Appendix A. Richardson equations for the reduced BCS Hamiltonian

A.1 Premises and conventions

Take L orthonormal spatial orbitals p = 1, …, L. The operators c†_pσ and c_pσ create and annihilate an electron of spin σ = ↑, ↓ in orbital p and obey the canonical anticommutation relations. The vacuum |0⟩ contains no electrons. With n_pσ = c†_pσ c_pσ, define the pair and number operators

P†_p = c†_p↑ c†_p↓,   P_p = c_p↓ c_p↑,   N_p = n_p↑ + n_p↓,

and the sums S† = Σ_p P†_p and S = Σ_p P_p. The reduced Bardeen–Cooper–Schrieffer (BCS) Hamiltonian is

H = Σ_p ε_p N_p − g Σ_p Σ_q P†_p P_q = Σ_p ε_p N_p − g S†S.   (1)

The levels ε_p are real, the coupling g is real and nonzero, and the double sum includes the terms p = q. With this sign, g > 0 is attractive and g < 0 is repulsive. Since N_p and P_p annihilate the vacuum, H|0⟩ = 0.

The seniority of a determinant is its number of singly occupied orbitals. The operators P†_p and P_p connect the empty and the doubly occupied state of orbital p and annihilate its singly occupied states, so H conserves seniority. We work with 2M electrons, 1 ≤ M ≤ L, at seniority zero. This space is spanned by the L!/[M!(L − M)!] determinants in which M orbitals are doubly occupied.

The trial state is a product of M two-electron functions, or geminals:

|Ψ⟩ = B†_1 B†_2 … B†_M |0⟩,   B†_a = Σ_p P†_p/(2ε_p − E_a).   (2)

The pair energies E_1, …, E_M are complex numbers, taken to differ from one another and from every 2ε_p. The indices a, b and k label geminals, and p, q, r and s label orbitals.

A.2 Commutators

The anticommutation relations give P†_p P_p = n_p↑ n_p↓ and P_p P†_p = (1 − n_p↑)(1 − n_p↓). The second expression minus the first is 1 − N_p. Pair operators of different orbitals commute, because each contains an even number of fermion operators, and P†_p raises N_p by two. Hence

[P_p, P†_q] = δ_pq (1 − N_p),   [N_p, P†_q] = 2δ_pq P†_p,   [P†_p, P†_q] = 0.   (3)

In addition (P†_p)² = 0. By the last relation in (3), the B†_a commute with one another and with S†, so the order of the factors in (2) is immaterial.

For the one-electron part of H, the second relation in (3) gives

[Σ_p ε_p N_p, B†_a] = Σ_p 2ε_p P†_p/(2ε_p − E_a) = E_a B†_a + S†,   (4)

where the numerator has been split as 2ε_p = E_a + (2ε_p − E_a). The remainder S† is thus the same operator for every geminal. For the interaction, the first relation in (3) and [S†, B†_a] = 0 give

[S†S, B†_a] = S†[S, B†_a] = S† Σ_p (1 − N_p)/(2ε_p − E_a).   (5)

Subtracting g times (5) from (4), we obtain

K_a ≡ [H, B†_a] = E_a B†_a + S† [1 − g Σ_p (1 − N_p)/(2ε_p − E_a)].   (6)

On the vacuum the number operators in (6) give zero, so that

K_a|0⟩ = E_a B†_a|0⟩ + g f(E_a) S†|0⟩,   f(z) ≡ 1/g − Σ_p 1/(2ε_p − z).   (7)

Next commute K_a with a second geminal, b ≠ a. The terms of (6) that contain no N_p commute with B†_b. With [N_p, B†_b] = 2P†_p/(2ε_p − E_b), the other terms yield

D_ab ≡ [K_a, B†_b] = 2g S† Σ_p P†_p/[(2ε_p − E_a)(2ε_p − E_b)].

Since E_a ≠ E_b, the partial-fraction identity

1/[(x − E_a)(x − E_b)] = [1/(x − E_a) − 1/(x − E_b)]/(E_a − E_b)

applies with x = 2ε_p and turns the sum back into geminals:

D_ab = 2g S† (B†_a − B†_b)/(E_a − E_b).   (8)

This operator consists of pair creators alone and therefore commutes with every B†_k. The chain of nested commutators ends here.

A.3 Action of H on the geminal product

Let |Ψ_a⟩ denote the product (2) with the factor B†_a left out, and |Ψ_ab⟩ the product with both B†_a and B†_b left out. Move H to the right through the M factors of (2). Each passage leaves one commutator, and the last term vanishes because H|0⟩ = 0:

H|Ψ⟩ = Σ_a B†_1 … B†_(a−1) K_a B†_(a+1) … B†_M |0⟩.

Now move each K_a to the right until it reaches the vacuum. Passing a factor B†_b with b > a leaves D_ab, which can be taken to the front because it commutes with the remaining factors. Each pair of indices a < b occurs once:

H|Ψ⟩ = Σ_a (Π_(k≠a) B†_k) K_a|0⟩ + Σ_(a<b) D_ab|Ψ_ab⟩.   (9)

By (7), the first sum equals

(Σ_a E_a)|Ψ⟩ + g Σ_a f(E_a) S†|Ψ_a⟩.

In the second sum insert (8) and use B†_a|Ψ_ab⟩ = |Ψ_b⟩ and B†_b|Ψ_ab⟩ = |Ψ_a⟩. This gives

2g S† Σ_(a<b) (|Ψ_b⟩ − |Ψ_a⟩)/(E_a − E_b) = 2g S† Σ_a Σ_(b≠a) |Ψ_a⟩/(E_b − E_a).

To reach the right side, the names a and b were exchanged in the terms containing |Ψ_b⟩. Those terms supply the part b < a of the double sum, and the terms containing |Ψ_a⟩ supply the part b > a. Adding the two contributions to (9), we find, for any pair energies allowed in A.1,

H|Ψ⟩ = (Σ_a E_a)|Ψ⟩ + g Σ_a [f(E_a) + Σ_(b≠a) 2/(E_b − E_a)] S†|Ψ_a⟩.   (10)

The second term disappears when each square bracket is zero. These M conditions are the Richardson equations:

1/g − Σ_p 1/(2ε_p − E_a) + Σ_(b≠a) 2/(E_b − E_a) = 0,   a = 1, …, M.   (11)

If the E_a solve (11) and the vector (2) is not zero, then |Ψ⟩ is an eigenstate of H with eigenvalue

E = Σ_a E_a.   (12)

The premises are the form (1), with one coupling for all p and q, and pair energies that differ from one another and from every 2ε_p. The sign of g was not used, so (11) and (12) hold for repulsion as well as attraction. Because H is Hermitian, the sum (12) is real even if individual E_a are complex.

A.4 Solutions at weak coupling

In this section let the ε_p be distinct. Choose a set O of M orbitals and label the geminals by its members. Put Δ_pa = 2ε_p − 2ε_a and E_a = 2ε_a − g y_a. Multiplied by g, equation (11) becomes

1 − 1/y_a − g Σ_(p≠a) 1/(Δ_pa + g y_a) + 2g Σ_(b≠a) 1/[Δ_ba + g(y_a − y_b)] = 0.

At g = 0 the solution is y_a = 1, and the Jacobian with respect to the y_a is the unit matrix. By the implicit function theorem this solution extends analytically to small |g|. To first order,

y_a = 1 + g [Σ_(p≠a) 1/Δ_pa − 2 Σ_(b≠a) 1/Δ_ba] + ….

In the sum over a, the terms with both indices in O cancel, since Δ_ba = −Δ_ab. Through second order in g, therefore,

E = Σ_(a∈O) 2ε_a − Mg − g² Σ_(a∈O) Σ_(p∉O) 1/Δ_pa + ….   (13)

As g → 0, the operator gB†_a tends to P†_a, so g^M|Ψ⟩ tends to the determinant in which the orbitals of O are doubly occupied. Different sets O give orthogonal limits. For sufficiently small nonzero |g| of either sign, the states (2) obtained in this way are consequently nonzero and linearly independent, and they form a basis of the seniority-zero space.

A.5 Illustration: a repulsive reference state for rectangular H₄

Model four hydrogen atoms at the corners of a rectangle by a Hubbard Hamiltonian H_mol with four electrons. Each atom j = 1, …, 4, numbered around the rectangle, carries one orbital of zero energy, and these orbitals are orthonormal. The hopping matrix element is −t₁ on the sides 1–2 and 3–4 and −t₂ on the other two sides, with t₁ > t₂ > 0. The interaction is U Σ_j n_j↑ n_j↓ with U > 0.

The hopping matrix has the following eigenvectors φ_p and eigenvalues ε_p:

φ_1 = ½(1, 1, 1, 1),   ε_1 = −t₁ − t₂,
φ_2 = ½(1, 1, −1, −1),   ε_2 = −t₁ + t₂,
φ_3 = ½(1, −1, −1, 1),   ε_3 = t₁ − t₂,
φ_4 = ½(1, −1, 1, −1),   ε_4 = t₁ + t₂.

In these molecular orbitals the interaction reads

Σ_pqrs V_pqrs c†_p↑ c_q↑ c†_r↓ c_s↓,   V_pqrs = U Σ_j φ_p(j) φ_q(j) φ_r(j) φ_s(j).

In a seniority-zero determinant the two spins occupy the same orbitals. A term that connects two such determinants must therefore either move no electron (p = q, r = s) or move both electrons between the same two orbitals (p = r ≠ q = s). In both cases V_pqrs = U/4, because φ_p(j)² = 1/4.

The terms of the first kind add up to U/4 times the product of the numbers of ↑ and ↓ electrons, which is UM²/4. Those of the second kind give (U/4) Σ_(p≠q) P†_p P_q. This equals (U/4)(S†S − M), since Σ_p P†_p P_p = M at seniority zero. For M = 2 the constants combine to U/2, and the seniority-zero block of H_mol is

H + U/2,   with g = −U/4.   (14)

The on-site repulsion thus fixes a negative g. Each Richardson state, that is, each nonzero vector (2) whose pair energies solve (11), is an eigenstate of this block, and the expectation value of H_mol in such a state is E_1 + E_2 + U/2.

Take the assumed model parameters t₁ = 2.5 eV, t₂ = 2 eV and U = 8 eV; all numbers below belong to this model. Then g = −2 eV, and the values 2ε_p are −9, −1, 1 and 9 eV. For two pairs, (11) reads

f(E_1) = 2/(E_1 − E_2) = −f(E_2).

The first equality gives E_2 = E_1 − 2/f(E_1). The second then becomes an equation in one unknown,

f(E_1) + f(E_1 − 2/f(E_1)) = 0,

and one of its roots gives

E_1 = -7.192 eV,   E_2 = -0.345 eV,   E = -7.538 eV.

Direct diagonalisation of the 6 × 6 matrix of H at seniority zero returns this E as its lowest eigenvalue. Expanding (2) with (P†_p)² = 0 gives |Ψ⟩ = Σ_(p<q) C_pq P†_p P†_q|0⟩, where

C_pq = 1/[(2ε_p − E_1)(2ε_q − E_2)] + 1/[(2ε_q − E_1)(2ε_p − E_2)].

After normalisation the coefficients are

C_12 = 0.880,   C_13 = -0.453,   C_14 = -0.071,
C_23 = -0.071,   C_24 = -0.082,   C_34 = 0.063.

The largest admixture to the determinant P†_1 P†_2|0⟩ is the transfer of a pair from orbital 2 to orbital 3, and it enters with the opposite sign.

Full configuration interaction (FCI) for the model is the diagonalisation of H_mol among the 36 determinants with two electrons of each spin. By (14), the single determinant P†_1 P†_2|0⟩ has the energy 2ε_1 + 2ε_2 + U. The three energies are

single determinant:   -2.000 eV,
Richardson state:   -3.538 eV,
FCI ground state:   -5.270 eV.

The Richardson state recovers a fraction 0.47 of the correlation energy, defined as the FCI energy minus that of the single determinant. Its squared overlap with the FCI ground state is 0.898, against 0.653 for the determinant. Because it is already the lowest eigenstate of the seniority-zero block, the remaining lowering of 1.732 eV requires determinants with singly occupied molecular orbitals.

The reduction (14) to the seniority-zero block holds for any $U > 0$, so the same three energies can be followed as functions of $U$, here with $t_1$ = 2.5 eV and $t_2$ = 2 eV held fixed. The middle curve is the lowest eigenvalue of that block, which at the marked value $U$ = 8 eV belongs to the Richardson state found above. The curves meet at $2\varepsilon_1 + 2\varepsilon_2$ = −10 eV as $U \to 0$ and separate as the repulsion grows: the upper gap is the correlation energy recovered by pair transfers alone, and the lower gap is the part that requires singly occupied orbitals.

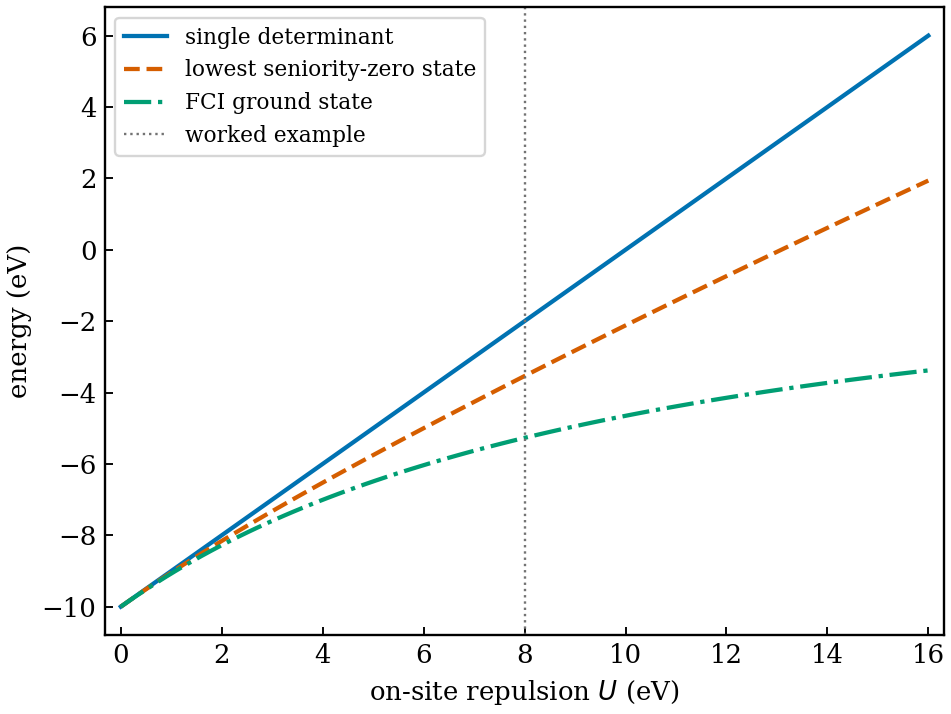

